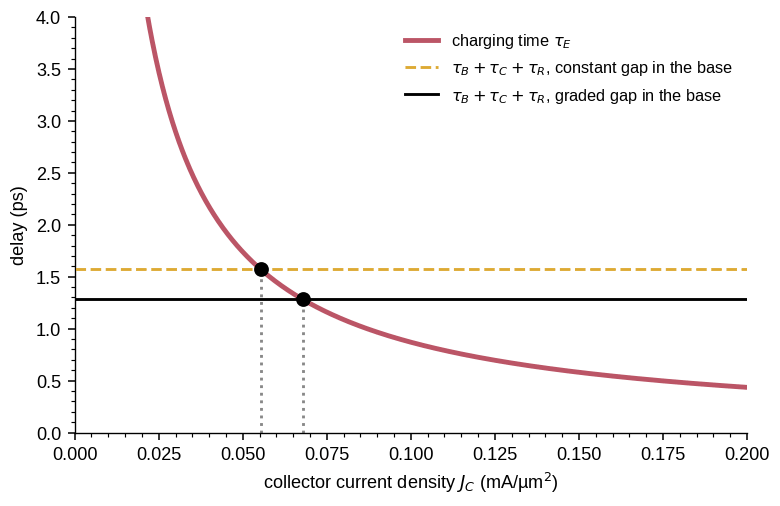

The falling curve contains a capacitance, although none is plotted. It belongs to a one-dimensional model of a silicon–germanium bipolar transistor at 300 K. The horizontal lines sum the delays that don't depend on current here: transit through the base ($\tau_B$), transit through the collector depletion layer ($\tau_C$), and charging of the collector junction through the series resistances ($\tau_R$).

The remaining delay, $\tau_E$, has a different origin. To raise the base–emitter voltage by a small $dV$, a charge $C\,dV$ per unit area must be supplied to the two junctions, whose capacitances add up to $C$. Since the collector current density $J_C$ grows exponentially with voltage, it rises by $dJ_C = J_C\,dV/V_t$, with $V_t = k_BT/q = 0.0259$ V. The delay is the charge supplied per unit of added current:

$$\tau_E = \frac{C\,dV}{dJ_C} = \frac{C V_t}{J_C}, \qquad\text{so}\qquad J_C\,\tau_E = C V_t .$$

The product on the left is an area in the figure. Take the right-hand black dot and complete the rectangle between it and the two axes. Multiply its width by its height; since 1 mA·ps is 1 fC, the result is a charge per area, about 0.087 fC/µm². Hence

$$C \approx \frac{0.087\ \text{fC/µm}^2}{0.0259\ \text{V}} \approx 3.4\ \text{fF/µm}^2 .$$

Now repeat the product at the left-hand dot. The rectangle is narrower and taller, but its area agrees within reading error, because the model keeps $C$ fixed. In a real transistor the emitter junction's capacitance changes with bias, and the area would drift along the curve.

The equal areas also tell a designer what a faster base demands. Narrowing the band gap towards the collector creates a field that speeds electrons across the base and lowers the horizontal line. The current at which charging accounts for half the total delay then rises by exactly the factor by which the line has dropped.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
